\section*{Cryogenic threshold voltage: which change moves it, and how far?}

\subsection*{Question}

A MOS capacitor on uncompensated boron-doped silicon has $N_A=$ 10¹⁷ cm$^{-3}$, an acceptor energy $E_A=$ 45 meV above the valence band edge, and $T=$ 4.2 K. One condition is changed at a time:
\begin{itemize}
\item[(a)] the temperature rises to 20 K;
\item[(b)] the temperature goes to the limit $T\to0$;
\item[(c)] the acceptor energy rises to 90 meV;
\item[(d)] the doping rises to 2 × 10¹⁷ cm$^{-3}$.
\end{itemize}
Does the threshold voltage $V_T$ rise or fall, and by how much?

\subsection*{Model and conventions}

The band bending $\psi$ is zero in the bulk and positive when the bands bend down towards the oxide. We write $\xi=E_F-E_V$ for the bulk, $\phi_t=kT/q$, and $f$ for the ionised fraction of acceptors. Subscripts $b$ and $s$ mean bulk and surface. Holes follow Boltzmann statistics, and acceptors are in equilibrium with one Fermi level. ``Field-assisted ionisation'' here means that band bending moves the acceptor level below $E_F$; $E_A$ itself does not depend on the field.

The band gap $E_g=$ 1.12 eV (compiled value, Wing 2021, 300 K) and the relative permittivity 11.7 (compiled value, Ioffe Institute, 300 K) are held constant. Assumed parameters are the acceptor degeneracy $g=$ 4, a hole density-of-states mass of 0.6 electron masses, and an oxide of thickness 5 nm and relative permittivity 3.9. The numerical results belong to this model.

Threshold is defined by $E_F=E_C$ at the surface. Electron charge is left out of Poisson's equation, and there is no oxide charge. The gate work function $\Phi_m$ and the electron affinity $\chi$ stay fixed.

\subsection*{The result we need}

Bulk neutrality equates the hole density to the ionised acceptor density:
\begin{equation}
N_V e^{-\xi/kT}=N_A f_b,\qquad
f_b=\frac{1}{1+g\,e^{(E_A-\xi)/kT}},
\end{equation}
with $N_V=2(2\pi m_h kT/h^2)^{3/2}$. For $f_b\ll1$ the 1 in the denominator drops out, which gives
\begin{equation}
\xi=\frac{E_A}{2}+\frac{kT}{2}\ln\frac{gN_V}{N_A},\qquad
f_b=\sqrt{\frac{N_V}{gN_A}}\;e^{-E_A/2kT}.
\label{eq:bulk}
\end{equation}

Band bending replaces $\xi$ by $\xi+q\psi$ in the occupancy. Integrating Poisson's equation once from the bulk, where the field vanishes, gives the surface field $F_s$:
\begin{equation}
F_s^2=\frac{2qN_A}{\varepsilon_s}\left[\psi_s-\phi_t\ln\frac{f_s}{f_b}
-\phi_t f_b\left(1-e^{-\psi_s/\phi_t}\right)\right].
\label{eq:field}
\end{equation}
The last term comes from the holes and is at most $\phi_t f_b$ in size. The largest $f_b$ among the states compared here is 1.5 × 10⁻⁶, in case (a), so we drop this term.

Once the surface is ionised, $f_s\to1$ and the bracket becomes $\psi_s-\psi_i$, where
\begin{equation}
\psi_i=\phi_t\ln\frac{1}{f_b}
=\frac{E_A}{2q}+\frac{\phi_t}{2}\ln\frac{gN_A}{N_V}.
\label{eq:offset}
\end{equation}
In the starting state $\psi_i$ is 23.0 mV. It tends to $E_A/2q$ as $T\to0$. This is the bending spent on reaching the ionised region; the bending beyond it supports the depletion charge.

At 4.2 K the bulk ionised fraction is many orders of magnitude smaller than at 20 K, yet both curves approach $f=1$ at nearly the same band bending. The plot shows $f$ against the local bending $\psi$, with $N_A=$ 10¹⁷ cm$^{-3}$ and $E_A=$ 45 meV held fixed; the vertical line marks $\psi_i$ in the starting state.

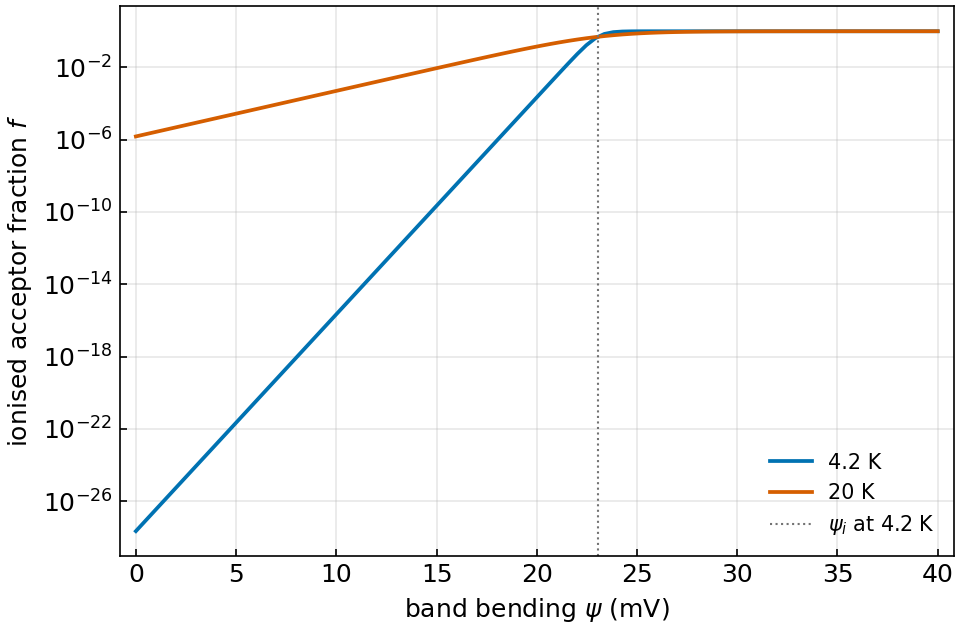

At threshold $\psi_s=(E_g-\xi)/q$. Subtracting $\psi_i$ cancels $\xi$ and leaves
\begin{equation}
U=\frac{E_g-E_A}{q}-\phi_t\ln g .
\label{eq:U}
\end{equation}
The flat-band voltage is $V_{FB}=(\Phi_m-\chi-E_g+\xi)/q$, so $\xi$ also cancels in $V_{FB}+\psi_s$. Hence
\begin{equation}
V_T=\frac{\Phi_m-\chi}{q}+V_d,\qquad
V_d=\frac{\sqrt{2\varepsilon_s qN_AU}}{C_{ox}} .
\label{eq:VT}
\end{equation}
Every change in the question acts through $N_A$ or $U$.

\subsection*{Prediction by reasoning}

Acceptors are half ionised where the local $E_F-E_V$ equals $E_A+kT\ln g$. At the surface $E_F-E_V$ equals $E_g$. The potential drop between these two places is $U$. For a small change $\delta U$, the square root in \eqref{eq:VT} gives
\begin{equation}
\delta V_T=\frac{V_d}{2U}\,\delta U=\frac{C_d}{C_{ox}}\,\delta U,\qquad
C_d=\sqrt{\frac{q\varepsilon_sN_A}{2U}} .
\label{eq:small}
\end{equation}
In the starting state $U=$ 1.074 V, $V_d=$ 273 mV and $C_d/C_{ox}=$ 0.127.

\textbf{(a) Warming: $V_T$ falls.} A neutral acceptor has $g$ states and an ionised one has a single state. Warming therefore moves the half-ionised point, at $E_A+kT\ln g$, to a higher $E_F-E_V$. The drop $U$ shrinks by $(k\,\delta T/q)\ln g=$ 1.89 mV, and $V_T$ follows with the factor $C_d/C_{ox}$.

\textbf{(b) Cooling to the limit: $V_T$ rises and saturates.} The term $\phi_t\ln g$ vanishes, so $U$ gains 0.502 mV and stops at $(E_g-E_A)/q$. The bulk freezes out completely, while $C_d$ stays finite.

\textbf{(c) Deeper acceptor: $V_T$ falls.} By \eqref{eq:offset}, half of the increase in $E_A/q$ goes into a larger $\psi_i$. By \eqref{eq:bulk}, the other half raises $\xi/q$ and lowers the bending needed for threshold. Together they reduce $U$ by the full 45 mV.

\textbf{(d) More doping: $V_T$ rises.} The shifts of $\psi_i$ and of the threshold bending are equal and cancel in $U$. The depletion charge grows as $\sqrt{N_A}$, so doubling $N_A$ multiplies $V_d$ by $\sqrt2$.

\subsection*{Prediction by calculation}

The estimates for (a) to (c) use \eqref{eq:small}; the estimate for (d) is $(\sqrt2-1)V_d$. The last column evaluates \eqref{eq:VT} before and after each change and subtracts.

\begin{center}
\begin{tabular}{lccc}
Change & New $U$ (V) & Estimated $\Delta V_T$ (mV) & Calculated $\Delta V_T$ (mV)\\
\hline
(a) $T$ to 20 K & 1.073 & −0.240 & −0.240\\
(b) $T\to0$ & 1.075 & 0.0638 & 0.0638\\
(c) $E_A$ to 90 meV & 1.029 & −5.73 & −5.79\\
(d) $N_A$ to 2 × 10¹⁷ cm$^{-3}$ & 1.074 & 113 & 113
\end{tabular}
\end{center}

The signs agree with the reasoning. In (a) to (c) the calculated $V_T$ lies below the linear estimate, because a square root lies below its tangent. Case (c) has the largest $|\delta U|$ of the three and therefore the largest departure.

\subsection*{What to take from the comparison}

Warming from 4.2 K to 20 K multiplies the bulk ionised fraction by 6.9 × 10²¹. An argument based on that fraction alone would predict a large increase in depletion charge and a higher $V_T$. Equation \eqref{eq:VT} gives a fall of 0.240 mV instead, because the acceptors that set the depletion charge are already ionised by the band bending. To predict a response at threshold, first ask how the change alters $N_A$ and $U$.